# TiC yield with two competing chlorides

## Model and conventions

- TiC is a pure solid of unit activity; the gases are ideal. Each gaseous titanium species carries one Ti atom.
- $p$ denotes a partial pressure divided by $p^\circ=1$ bar. The values $p_{\mathrm{HCl}}$, $p_{\mathrm{H_2}}$ and $p_{\mathrm{CH_4}}$ are held fixed as $T$ varies.
- Enthalpies and entropies refer to one mole of gaseous titanium species formed from TiC:

$$\mathrm{TiC(s)+4\,HCl\rightleftharpoons TiCl_4+CH_4}\qquad(\Delta H_1,\ \Delta S_1)$$

$$\mathrm{TiC(s)+2\,HCl+H_2\rightleftharpoons TiCl_2+CH_4}\qquad(\Delta H_2,\ \Delta S_2)$$

With $\Delta H_i$ and $\Delta S_i$ independent of $T$, mass action gives $p_i=A_i e^{-\Delta H_i/RT}$, where

$$A_1=e^{\Delta S_1/R}\,\frac{p_{\mathrm{HCl}}^4}{p_{\mathrm{CH_4}}},\qquad A_2=e^{\Delta S_2/R}\,\frac{p_{\mathrm{HCl}}^2\,p_{\mathrm{H_2}}}{p_{\mathrm{CH_4}}}.$$

**Yield.** The residual metal pressure is $P=p_1+p_2$. Let the H₂ flow be equal at inlet and outlet, and let $P_0$ be the inlet ratio of Ti flow to H₂ flow, times $p_{\mathrm{H_2}}$. If the outlet gas is in equilibrium with TiC and all missing titanium is in the film, the yield is

$$\eta=1-P/P_0\qquad(P\le P_0).$$

At fixed $P_0$, maximum yield means minimum $P$.

## Closed solution

Take one energy $H>0$ and set $\Delta H_1=-5H$, $\Delta H_2=H$. With $u=e^{H/RT}$, every temperature $T>0$ has $u>1$, and

$$P=A_1u^5+\frac{A_2}{u},\qquad \frac{dP}{du}=\frac{5A_1}{u^2}\left(u^6-u_m^6\right),\qquad u_m^6=\frac{A_2}{5A_1}.$$

The derivative changes from negative to positive at $u_m$, so $P$ has a single minimum there:

$$T_m=\frac{6H}{R\ln[A_2/(5A_1)]},\qquad P_m=6A_1^{1/6}\left(\frac{A_2}{5}\right)^{5/6}.$$

This requires $u_m>1$, that is $A_2>5A_1$. If $A_2\le5A_1$, then $dP/du>0$ for all $u>1$. Since $u$ falls as $T$ rises, $P$ then falls steadily with $T$, and the yield has no maximum at finite temperature.

## Numbers

Assumed reaction parameters: $H=$ 55 kJ/mol, $\Delta S_1=$ −230 J/(mol K), $\Delta S_2=$ −60 J/(mol K). The temperatures and yields below are therefore the model's.

Given conditions: $p_{\mathrm{HCl}}=$ 0.1, $p_{\mathrm{H_2}}=$ 1, $p_{\mathrm{CH_4}}=$ 0.01, $P_0=$ 0.0001.

These give $A_2/(5A_1)=$ 1.52 × 10¹⁰, hence $T_m=$ 1693 K and $P_m=$ 1.77 × 10⁻⁵.

| $T$ (K) | $p_1$ (TiCl₄) | $p_2$ (TiCl₂) | $\eta$ |
|---|---|---|---|
| 1500 | 3.65 × 10⁻⁵ | 8.93 × 10⁻⁶ | 0.546 |
| 1693 | 2.95 × 10⁻⁶ | 1.48 × 10⁻⁵ | 0.823 |
| 1900 | 3.52 × 10⁻⁷ | 2.26 × 10⁻⁵ | 0.771 |

At 1500 K TiCl₄ carries more titanium than TiCl₂; at 1900 K the order is reversed. At the maximum $p_2=5p_1$, so the two pressures are unequal there.

The plot below shows $p_1/P_0$, $p_2/P_0$ and their sum $P/P_0=1-\eta$ against temperature, with $p_{\mathrm{HCl}}=$ 0.1, $p_{\mathrm{H_2}}=$ 1, $p_{\mathrm{CH_4}}=$ 0.01 and $P_0=$ 0.0001 held fixed. The TiCl₄ curve falls and the TiCl₂ curve rises with temperature; their sum is smallest at $T_m$, which lies above the temperature where the two curves cross.

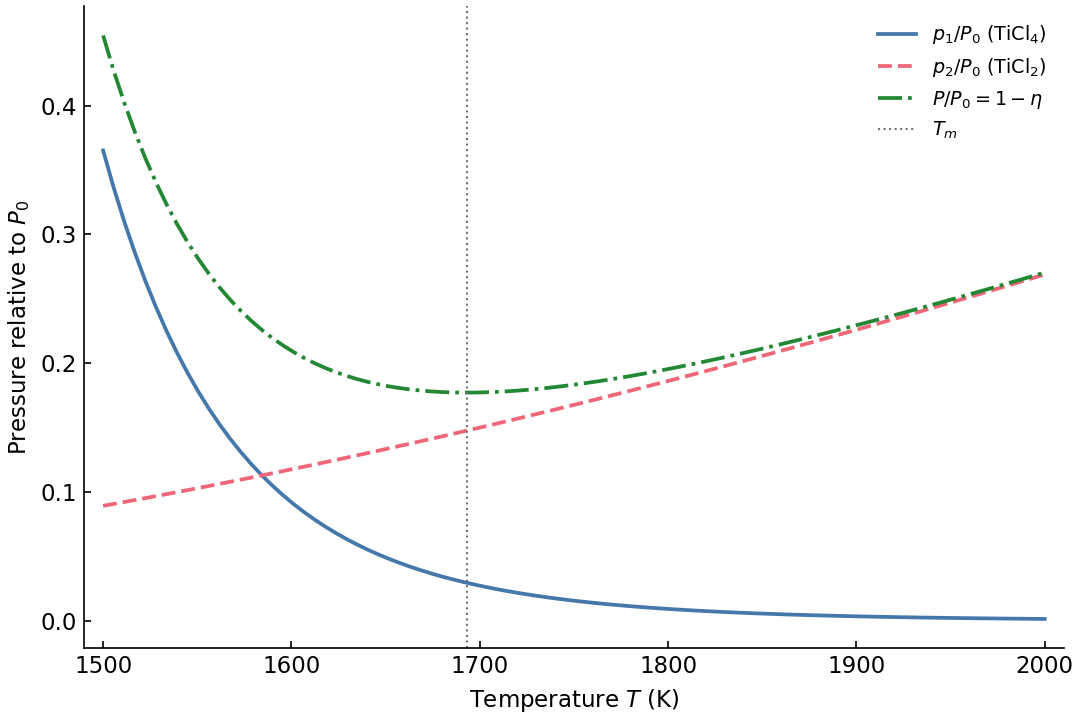

## Comparison with the general statement

For any number of mononuclear species at fixed partial pressures of HCl, H₂ and the nonmetal source, van 't Hoff's equation gives

$$\frac{dP}{dT}=\frac{1}{RT^2}\sum_i p_i\,\Delta H_i .$$

Thus $P$ is stationary when $\sum_i p_i\Delta H_i=0$. For constant enthalpies and $x=1/T$,

$$\frac{d^2P}{dx^2}=\sum_i\left(\frac{\Delta H_i}{R}\right)^2p_i>0$$

if at least one $\Delta H_i\ne0$, so a stationary point is a minimum of $P$ and a maximum of $\eta$.

For two species with $\Delta H_1<0<\Delta H_2$, the condition reads

$$A_1|\Delta H_1|e^{-\Delta H_1/RT}=A_2\Delta H_2e^{-\Delta H_2/RT}.$$

Taking logarithms,

$$T_m=\frac{\Delta H_2-\Delta H_1}{R\ln\!\left[\dfrac{A_2\Delta H_2}{A_1|\Delta H_1|}\right]},$$

provided the logarithm is positive. Insert $\Delta H_1=-5H$, $\Delta H_2=H$: the numerator is $6H$ and the argument is $A_2/(5A_1)$, as in the closed solution. The balance $-5Hp_1+Hp_2=0$ returns $p_2=5p_1$.

## Effect of the fixed gases

- **HCl.** $A_2/A_1\propto p_{\mathrm{HCl}}^{-2}$. Doubling $p_{\mathrm{HCl}}$ lowers $1/T_m$ by $R\ln2/(3H)$, provided the logarithm stays positive. In the model $T_m$ rises to 1800 K.
- **CH₄.** $p_{\mathrm{CH_4}}$ cancels from $A_2/A_1$, so $T_m$ is unchanged. Both $A_i$ scale as $1/p_{\mathrm{CH_4}}$, hence so does $P_m$: more methane raises the maximum yield at fixed $P_0$ without moving its temperature.